# Notes: reading a smoothing dipole off stepped Pt(111)

**Question.** A staircase of (111) terraces, ten atoms wide, has a lower work function than the flat face. I want the jellium density that accounts for the drop, and how closely the electron edge follows the steps.

## Data

The flat-face work function is the compiled value for Pt(111) listed by Tran, 2019. The two stepped-surface entries are made for this exercise and rounded as data are. All the errors are assumed, independent standard deviations.

| quantity | value | error |
|---|---|---|
| flat work function $\Phi_0$ | 5.91 eV | 0.02 eV |
| stepped work function $\Phi_s$ | 5.66 eV | 0.02 eV |
| peak-to-peak height $G$ of the electron edge | 2.16 Å | 0.01 Å |
| atom spacing $a$ in a close-packed row (assumed) | 2.80 Å | 0.01 Å |

The drop is $\Delta=\Phi_0-\Phi_s=$ 0.250 eV, with error $\sigma_\Delta=\sqrt{\sigma_{\Phi_0}^2+\sigma_{\Phi_s}^2}=$ 0.028 eV.

## What I assume about the surface

I take $x$ along the outward normal of the mean surface plane and $y,z$ in that plane. Positive background of density $n_0$ fills $x<h(y,z)$, with $\langle h\rangle=0$. The electron density is $n_0f(x-g)$, where $g(y,z)$ is the electron edge. The profile $f$ goes from 1 inside to 0 outside, fast enough for its first moment to exist, and satisfies

$$\int_{-\infty}^{\infty}[f(u)-\theta(-u)]\,du=0 .$$

This makes $g$ the edge found by counting the electrons in each column. Overall neutrality then requires $\langle g\rangle=0$. I use the same $f$ and $n_0$ for the flat and the stepped face.

The work function is $\Phi=D-\bar\mu$. Here $D$ is the electron's mean electrostatic energy outside minus that inside, and $\bar\mu$ is the bulk chemical potential measured from the mean interior electrostatic energy. Since $\bar\mu$ is common to both faces, $\Delta\Phi=\Delta D$.

## From edges to a dipole

The dipole moment of one column, per unit area, is

$$p=en_0\int x\,[\theta(h-x)-f(x-g)]\,dx=en_0\left[\frac{h^2-g^2}{2}-M\right],$$

with $M=\int u[f(u)-\theta(-u)]du$. The term linear in $g$ drops out because of the condition on $f$. The flat face has $p=-en_0M$, so $M$ cancels in the difference.

For the laterally averaged potential, $\bar\phi''=-\bar\rho/\varepsilon_0$, with zero mean field on both sides. One integration by parts gives $\bar\phi(\infty)-\bar\phi(-\infty)=\langle p\rangle/\varepsilon_0$. An electron has charge $-e$, hence

$$\Delta\Phi=-\frac{e^2n_0}{2\varepsilon_0}\left(\langle h^2\rangle-\langle g^2\rangle\right).$$

If the electron edge is flat, $g=0$. In Hartree atomic units, where $e^2/4\pi\varepsilon_0=1$, this becomes

$$\Delta\Phi=-2\pi n_0\langle h^2\rangle .$$

A sinusoid of amplitude $h_0$ has $\langle h^2\rangle=h_0^2/2$, which gives $-\pi n_0h_0^2$. On each straight piece of a sawtooth, $h$ is uniformly distributed between $-H/2$ and $H/2$. So $\langle h^2\rangle=H^2/12$ whatever the two slopes are, and the change is $-\pi n_0H^2/6$. Within these premises, a larger mean-square corrugation at fixed $n_0$ means a lower work function.

## The staircase as a sawtooth

I model the steps as rectangular, one atomic layer high, with treads of ten row spacings. The geometry of close-packed layers gives

$$d=\sqrt{\tfrac23}\,a,\qquad w=10\cdot\tfrac{\sqrt3}{2}\,a .$$

Seen from the mean plane, each tread and riser are the legs of a right triangle whose hypotenuse lies parallel to that plane. The peak-to-peak height is the triangle's altitude,

$$H=\frac{wd}{\sqrt{w^2+d^2}} .$$

With the assumed $a$, I get $d=$ 2.29 Å, $w=$ 24.2 Å and $H=$ 2.28 Å.

## First attempt: a flat electron edge

Setting $g=0$ turns the drop into a density of 6.40 nm⁻³. But the data have $G>0$, which contradicts the flat edge. I need a second parameter.

I therefore let the electron edge be a reduced copy of the background edge, $g=sh$, so that $s=G/H$. Then

$$\Delta=\frac{e^2n_0H^2}{24\varepsilon_0}(1-s^2).$$

The work function alone fixes the product $n_0(1-s^2)$. My first attempt returned that product, not $n_0$. The height $G$ separates the two factors.

## Inversion

$$s=\frac GH,\qquad n_0=\frac{24\varepsilon_0\Delta}{e^2(H^2-G^2)} .$$

The numbers are $s=$ 0.949 and $n_0=$ 64.4 nm⁻³. The flat-edge density is 9.94 % of this $n_0$.

The background density $n_0$ is plotted against the height $G$ of the electron edge, with the drop held at 0.250 eV and the atom spacing at 2.80 Å. It starts from the flat-edge value at $G=0$ and climbs ever more steeply as $G$ approaches $H=$ 2.28 Å. The height in the data, marked by the vertical line, lies on the steep part, where a small change in $G$ shifts the inferred density strongly.

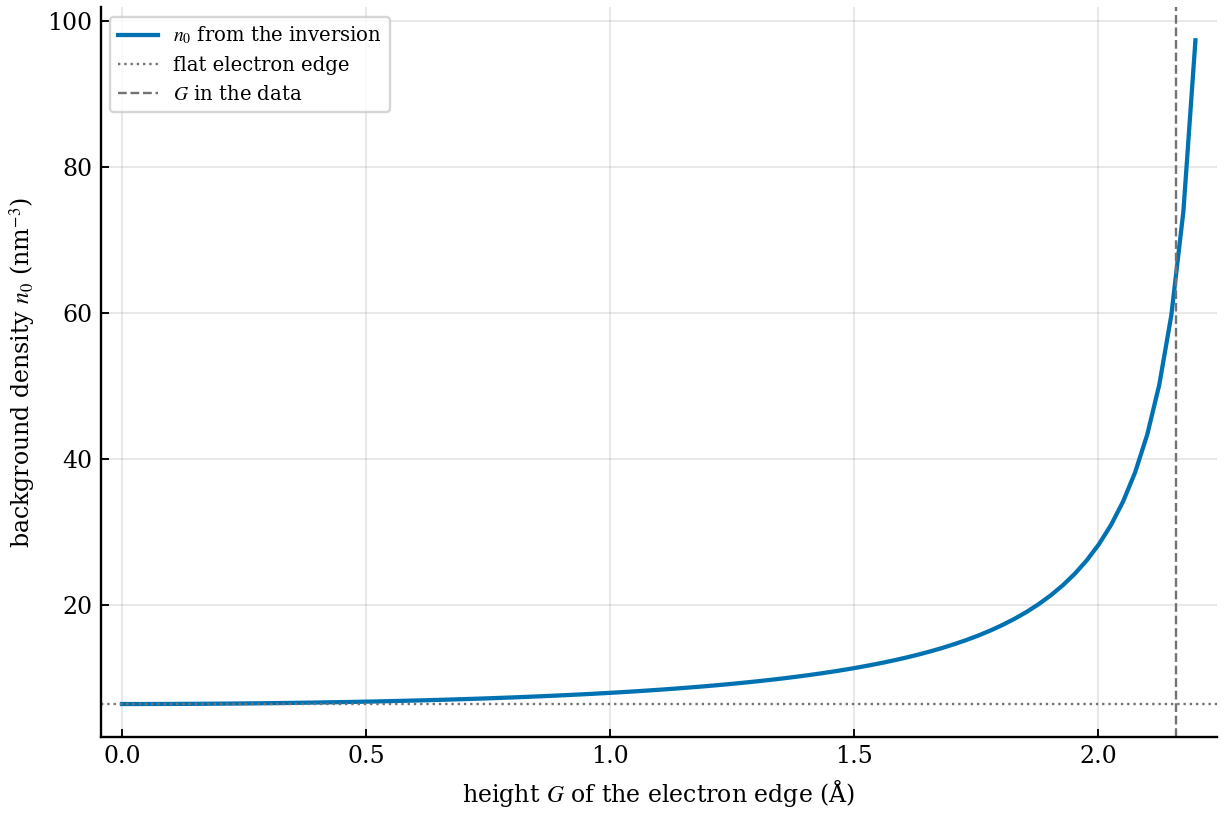

Putting both parameters back into the dipole formula returns the drop of 0.250 eV. With the same $n_0$ and a flat electron edge, the drop would be

$$\Delta_{\rm flat}=\frac{e^2n_0H^2}{24\varepsilon_0}=\frac{\Delta}{1-s^2},$$

which is 2.51 eV.

## How the errors carry through

Both $d$ and $w$ are proportional to $a$, so $\delta H/H=\delta a/a$. Taking differentials of the inversion formulas gives, to first order,

$$\frac{\delta s}{s}=\frac{\delta G}{G}-\frac{\delta a}{a},$$

$$\frac{\delta n_0}{n_0}=\frac{\delta\Delta}{\Delta}+K_G\frac{\delta G}{G}-K_a\frac{\delta a}{a},\qquad K_G=\frac{2s^2}{1-s^2},\quad K_a=\frac{2}{1-s^2}.$$

Here $K_G=$ 18.1 and $K_a=$ 20.1. The density depends on a difference of two nearly equal squares, and that amplifies small errors in length. The three contributions to the relative error of $n_0$ are:

- from the work functions, 11 %;
- from $G$, 8.4 %;
- from $a$, 7.2 %.

The errors are independent, so I add the contributions in quadrature and get 16 %. For $s$ the same rule gives 0.58 %.

The two results share the errors of $G$ and $a$. With $\sigma_G$ and $\sigma_a$ the standard deviations of those two lengths, the covariance of the relative errors is

$$K_G\left(\frac{\sigma_G}{G}\right)^2+K_a\left(\frac{\sigma_a}{a}\right)^2>0 .$$

Dividing by the two relative standard deviations gives a correlation coefficient of 0.70. A value of $s$ that is too high therefore tends to come with an $n_0$ that is too high.

For the flat-edge drop I propagate from the data, which takes care of this correlation:

$$\frac{\delta\Delta_{\rm flat}}{\Delta_{\rm flat}}=\frac{\delta\Delta}{\Delta}+K_G\left(\frac{\delta G}{G}-\frac{\delta a}{a}\right).$$

As a check on the linear step, I solve again with $G$ shifted by one standard deviation. Raising $G$ raises $n_0$ by 9.2 %, and lowering $G$ lowers it by 7.7 %. The linear value lies between them, so the error from $G$ is lopsided towards high density.

## Result

| inferred quantity | value | standard error |
|---|---|---|
| following ratio $s$ | 0.949 | 0.0055 |
| background density $n_0$ | 64.4 nm⁻³ | 10 nm⁻³ |
| drop for a flat electron edge | 2.51 eV | 0.39 eV |

These are parameters of the jellium staircase with $g=sh$. They rest on the made-up stepped-surface data and the assumed spacing, and are not measured properties of platinum.